# Ion inertia in the cosine profile with a Bohm-flux boundary

The cosine density profile of a diffusion-controlled slab comes from an ion force balance without inertia, yet its boundary condition makes the ions leave at the Bohm speed. I want to know what the omitted inertia does to the edge-to-centre density ratio and to the ionization frequency that sustains the plasma. I locate the term, solve the fluid equations with it kept, expand for high pressure, and evaluate the correction for a model nitrogen slab of 3 cm at 300 mTorr.

## Premises and notation

The plasma fills $-l/2\le x\le l/2$, where $l$ is the distance between the two sheath edges. It is steady, unmagnetized, symmetric about $x=0$ and quasi-neutral between the edges. There is one singly charged ion species, of mass $M$, density $n$ and mean velocity $u$. A prime means $d/dx$, and I work in the half $x\ge0$. I keep four further premises throughout.

- The electrons are isothermal, with temperature $T_e$ in energy units, and obey the Boltzmann relation, so the electric field is given by $eE=-T_e\,n'/n$.
- The ions are cold, so their momentum balance has no pressure term.
- The ions lose momentum to a uniform gas at rest, at a frequency $\nu_m$ that does not depend on their speed.
- Ions are created at rest, at a rate $\nu_{iz}n$ per unit volume with uniform $\nu_{iz}$.

The balances of ion number and ion momentum are then

$$(nu)'=\nu_{iz}\,n, \tag{1}$$

$$M\,(nu^2)'=enE-M\nu_m\,nu. \tag{2}$$

Equation (2) has no source term, because ions born at rest bring no momentum. I define

$$u_B=\sqrt{\frac{T_e}{M}},\qquad D_a=\frac{T_e}{M\nu_m},\qquad \lambda=\frac{D_a}{u_B}=\frac{u_B}{\nu_m},\qquad \epsilon=\frac{\lambda}{l},\qquad U=\frac{u}{u_B}.$$

The length $\lambda$ is the distance an ion at the Bohm speed $u_B$ covers in one momentum-relaxation time. I take $\nu_m$ proportional to the gas density, so high pressure means small $\epsilon$. Inserting the Boltzmann field in (2) gives the ion flux $\Gamma=nu$ as

$$\Gamma=-D_a\left[n\,(1+U^2)\right]'. \tag{3}$$

The term $nU^2$ in the bracket is the ion momentum flux divided by $T_e$, and it carries the whole of the inertia.

## Where the assumption enters

Dropping $U^2$ against 1 in (3) turns it into Fick's law, $\Gamma=-D_an'$. Equation (1) then becomes $D_an''+\nu_{iz}n=0$, whose symmetric solution is

$$n=n_0\cos\beta x,\qquad u=\beta D_a\tan\beta x,\qquad \beta^2=\frac{\nu_{iz}}{D_a}.$$

I require the flux at the edge to be $n_su_B$, where $n_s=n(l/2)$. This gives

$$\tan\frac{\beta l}{2}=\frac{u_B}{\beta D_a},\qquad h_D\equiv\frac{n_s}{n_0}=\left[1+\left(\frac{u_B}{\beta D_a}\right)^2\right]^{-1/2}, \tag{4}$$

with $0<\beta l<\pi$ so that the density stays positive. The subscript $D$ marks this diffusion model, and $I$ will mark the model with inertia. In terms of $b=\beta\lambda$, the condition, the density ratio and the required ionization frequency are

$$\frac{1}{2\epsilon}=\frac1b\arctan\frac1b,\qquad h_D=\frac{b}{\sqrt{1+b^2}},\qquad \nu_D=\nu_m b^2. \tag{5}$$

For small $b$ I use $\arctan(1/b)=\pi/2-b+b^3/3-\dots$, so the right side of the first relation is $\pi/(2b)-1+b^2/3-\dots$. Solving for $b$,

$$b=\frac{\pi\epsilon}{1+2\epsilon}\left[1+O(\epsilon^3)\right]. \tag{6}$$

To this accuracy $\beta=\pi/(l+2\lambda)$, so the cosine extrapolates to zero a distance $\lambda$ beyond each edge. As $\epsilon\to0$ the density ratio tends to $\pi\epsilon=\pi D_a/(l\,u_B)$.

To test the assumption, I evaluate on this solution the ratio $\mathcal R$ of the dropped term in (2) to the friction term. Equation (1) gives $(nu^2)'=nu\,(u'+\nu_{iz})$, and the tangent profile gives $u'=\nu_m(b^2+U^2)$. Hence

$$\mathcal R=\frac{(nu^2)'}{\nu_m\,nu}=2b^2+U^2. \tag{7}$$

At the centre $\mathcal R=2b^2$, which is of order $\epsilon^2$. At the edge $U=1$ and $\mathcal R=1+2b^2$, so the dropped term exceeds the friction there at any pressure. An expansion in $\mathcal R$ therefore has no small parameter at the edge, and I solve (1) and (2) in closed form before expanding.

## The solution with inertia kept

Written for $u$ and $n'/n$, the two balances are

$$u'+u\,\frac{n'}{n}=\nu_{iz},\qquad uu'=-u_B^2\,\frac{n'}{n}-(\nu_m+\nu_{iz})\,u.$$

Eliminating $n'/n$ leaves

$$(1-U^2)\,u'=\nu_{iz}+(\nu_m+\nu_{iz})\,U^2. \tag{8}$$

Starting from $U=0$ at the centre, the velocity rises monotonically, and its gradient diverges at $U=1$. The quasi-neutral solution cannot be continued to larger $x$, so I place the edge at this point. The edge flux is again $n_su_B$, and the two models are compared under the same boundary condition.

I introduce $a^2=\nu_{iz}/(\nu_m+\nu_{iz})$, with $0<a<1$, so that $\nu_m+\nu_{iz}=\nu_m/(1-a^2)$. With $U$ as the independent variable, (8) and then (1) give

$$\frac{dx}{dU}=\lambda\,(1-a^2)\,\frac{1-U^2}{a^2+U^2},\qquad \frac{d\ln n}{dU}=-\frac{(1+a^2)\,U}{a^2+U^2}.$$

Both integrate from the centre in elementary functions:

$$\frac{x}{\lambda}=(1-a^2)\left[\frac{1+a^2}{a}\arctan\frac Ua-U\right],\qquad \frac{n}{n_0}=\left(1+\frac{U^2}{a^2}\right)^{-(1+a^2)/2}. \tag{9}$$

Setting $U=1$ at $x=l/2$ yields the counterpart of (5):

$$\frac{1}{2\epsilon}=(1-a^2)\left[\frac{1+a^2}{a}\arctan\frac1a-1\right], \tag{10}$$

$$h_I=\left(1+\frac1{a^2}\right)^{-(1+a^2)/2},\qquad \nu_I=\nu_m\,\frac{a^2}{1-a^2}. \tag{11}$$

The bracket in (10) equals $\int_0^1(1-U^2)/(a^2+U^2)\,dU$, which is positive and decreases with $a$. The right side of (10) therefore falls monotonically from infinity at $a\to0$ to zero at $a=1$, and there is one root for each $\epsilon$.

## The first correction

For small $a$, the right side of (10) is $\pi/(2a)-2+\tfrac43a^2+O(a^3)$. The constant term is $-2$, where the diffusion model had $-1$. Solving for $a$,

$$a=\frac{\pi\epsilon}{1+4\epsilon}\left[1+O(\epsilon^3)\right]. \tag{12}$$

The logarithms of the two density ratios expand as

$$\ln h_D=\ln b-\tfrac12b^2+O(b^4),\qquad \ln h_I=\ln a+a^2\ln a-\tfrac12a^2+O(a^4).$$

From (6) and (12), $a/b=1-2\epsilon+8\epsilon^2+O(\epsilon^3)$, and $a^2-b^2$ is of order $\epsilon^3$. At equal $T_e$ and equal pressure I therefore obtain

$$\frac{h_I}{h_D}=1-2\epsilon+\epsilon^2\left[8+\pi^2\ln(\pi\epsilon)\right]+O(\epsilon^3\ln\epsilon), \tag{13}$$

$$\frac{\nu_I}{\nu_D}=1-4\epsilon+(20+\pi^2)\,\epsilon^2+O(\epsilon^3). \tag{14}$$

The first correction lowers the edge-to-centre ratio by the fraction $2\epsilon=2D_a/(l\,u_B)$ and the required ionization frequency by twice that fraction. Both corrections vanish as $\epsilon\to0$, so the limit $\pi D_a/(l\,u_B)$ survives.

The approach to that limit changes. To first order, $h_D=\pi\epsilon\,(1-2\epsilon)$, whereas $h_I=\pi\epsilon\,(1-4\epsilon)$. Solving the transcendental equation (4) in place of using its limit thus recovers half of the first-order term of the fluid model. Inertia supplies the other half.

## Why the extrapolation length doubles

I measure the distance from the edge by $s=l/2-x$ and let $a\to0$ at fixed $U$ in (9). The result is

$$\frac{s}{\lambda}=\frac1U+U-2,\qquad \frac{n}{n_s}=\frac1U.$$

In this limit the flux is constant across an edge layer whose thickness scales with $\lambda$. Eliminating $U$ on the branch $U\le1$ gives the density in the layer,

$$\frac{n}{n_s}=1+\frac{s}{2\lambda}+\sqrt{\frac{s}{\lambda}+\frac{s^2}{4\lambda^2}}. \tag{15}$$

The same limit of the diffusion model gives $s/\lambda=1/U-1$, and hence the straight line $n/n_s=1+s/\lambda$. For $s\gg\lambda$, equation (15) approaches $2+s/\lambda$. This line has the same slope but lies higher by $n_s$, so it reaches zero a distance $2\lambda$ beyond the edge.

The plot below shows the density (15) and the two straight lines against $s/\lambda$, in the high-pressure limit and for the same edge flux $n_su_B$. Both models start from $n_s$ at the edge, but the profile with inertia rises there with infinite slope. Within a few $\lambda$ it comes close to the upper line and runs almost parallel to the diffusion profile, higher by nearly $n_s$.

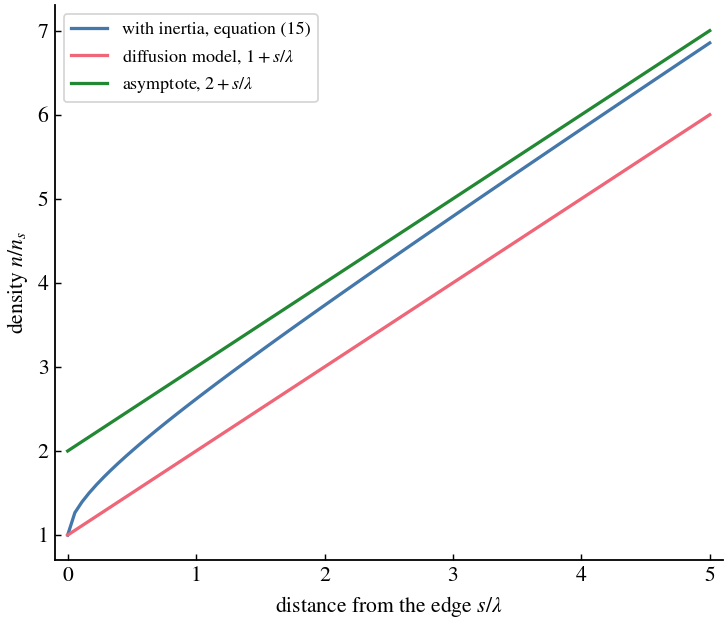

Equation (3) accounts for the extra $n_s$. The flux is driven by the gradient of $n(1+U^2)$, and at the edge this quantity is $2n_s$, because the ion momentum flux $Mn_su_B^2$ there equals the electron pressure $n_sT_e$. For a given flux, the interior must hold an additional pressure $n_sT_e$ to accelerate the ions to the Bohm speed.

An interior cosine matched to this line has $\beta=\pi/(l+4\lambda)$. To first order its outgoing flux is $D_a\beta n_0$, and equating that to $n_su_B$ gives

$$h_I\simeq\frac{\pi\lambda}{l+4\lambda}=\frac{\pi\epsilon}{1+4\epsilon}, \tag{16}$$

in agreement with (12) and (13). The correction is of order $\epsilon$ because a term of relative order one acts over a fraction of the slab that is of order $\epsilon$.

## Size in the nitrogen slab

I take $l$ = 3 cm, a pressure $p$ of 300 mTorr, and $\mathrm{N_2^+}$ ions of mass 28 amu. The remaining inputs are assumed parameters of the model: a gas temperature $T_g$ of 300 K, an electron temperature of 2 eV, and a momentum-transfer rate coefficient $K_m$ of 10⁻¹⁵ m³/s. The numbers below belong to this model.

The ideal-gas law gives $n_g=p/(k_BT_g)$ = 9.66 × 10²¹ m⁻³, so $\nu_m=K_mn_g$ = 9.66 × 10⁶ s⁻¹. The Bohm speed is 2630 m/s and $D_a$ = 0.714 m²/s. It follows that $\lambda$ = 0.272 mm and $\epsilon$ = 0.00906.

The root of (5) is $b$ = 0.02796, and the root of (10) is $a$ = 0.02747. By (7), the ratio of inertia to friction is 0.00156 at the centre. It exceeds 1/10 within 0.592 mm of each edge, and these two layers together make up 3.9 % of the width.

The table compares the two models. Its last row is the potential drop from centre to edge, which by the Boltzmann relation is $(T_e/e)\ln(n_0/n_s)$.

| Quantity | Diffusion model | With inertia |
|---|---|---|
| $n_s/n_0$ | 0.02795 | 0.02739 |
| Ionization frequency (s⁻¹) | 7550 | 7290 |
| Potential drop (V) | 7.15 | 7.20 |

Inertia lowers $n_s/n_0$ by 2.01 %. The first-order term of (13) gives 1.81 %, and including the second-order term gives 2.04 %. At a given central density, the ion flux $n_su_B$ into the sheath falls by the same fraction as $n_s/n_0$. The required ionization frequency falls by 3.39 %, against 3.62 % from the first-order term of (14).

The high-pressure limit $\pi\epsilon$ is 0.02847, which lies 3.9 % above $h_I$. The Bohm-flux formula (4) lies 2.1 % above $h_I$. The corrected form (16) gives 0.02747 and reduces the excess to 0.31 %.

To follow the pressure dependence, I hold $T_e$, $T_g$, $K_m$ and $l$ fixed, so that $\epsilon\propto1/p$, and solve (5) and (10) at each pressure.

| Pressure (mTorr) | $\epsilon$ | $1-h_I/h_D$ (%) | $2\epsilon$ (%) |
|---|---|---|---|
| 100 | 0.0272 | 6.29 | 5.44 |
| 300 | 0.00906 | 2.01 | 1.81 |
| 1000 | 0.00272 | 0.572 | 0.544 |
| 3000 | 9.06 × 10⁻⁴ | 0.185 | 0.181 |

In each row the reduction exceeds $2\epsilon$, and the ratio of the last two columns moves towards one as the pressure rises.

## Letting the electron temperature respond

So far I have compared the models at equal $T_e$. If the ionization frequency is a prescribed function of $T_e$, the particle balance fixes the temperature, and the lower required frequency shifts it. I assume $\nu_{iz}\propto\exp(-E_{iz}/T_e)$ with an assumed activation energy $E_{iz}$ of 15 eV. I choose the prefactor so that the diffusion model balances at 2 eV, and I define $g=E_{iz}/T_e$ = 7.5.

A small temperature change alters the logarithm of the supplied frequency by $g\,\delta\ln T_e$. The required frequency is $\pi^2D_a/l^2$ at leading order, which is proportional to $T_e$ at fixed $\nu_m$, and inertia adds $-4\epsilon$ to its logarithm. The balance $g\,\delta\ln T_e=\delta\ln T_e-4\epsilon$ then gives the shift. Since $n_s/n_0\simeq\pi\epsilon\propto T_e^{1/2}$, half of that shift adds to the direct change $-2\epsilon$ in the density ratio:

$$\delta\ln T_e=-\frac{4\epsilon}{g-1},\qquad \delta\ln\frac{n_s}{n_0}=-\frac{2\epsilon\,g}{g-1}. \tag{17}$$

For the slab at 300 mTorr these first-order expressions predict a fall of 0.558 % in $T_e$ and of 2.09 % in $n_s/n_0$. Solving (10) and (11) together with the rate law, with $\epsilon\propto T_e^{1/2}$, gives falls of 0.525 % and 2.26 %. In this model, ion inertia therefore lowers the edge-to-centre ratio of the Bohm-flux formula by 2.0 % at fixed electron temperature, and by 2.3 % when the temperature follows the particle balance.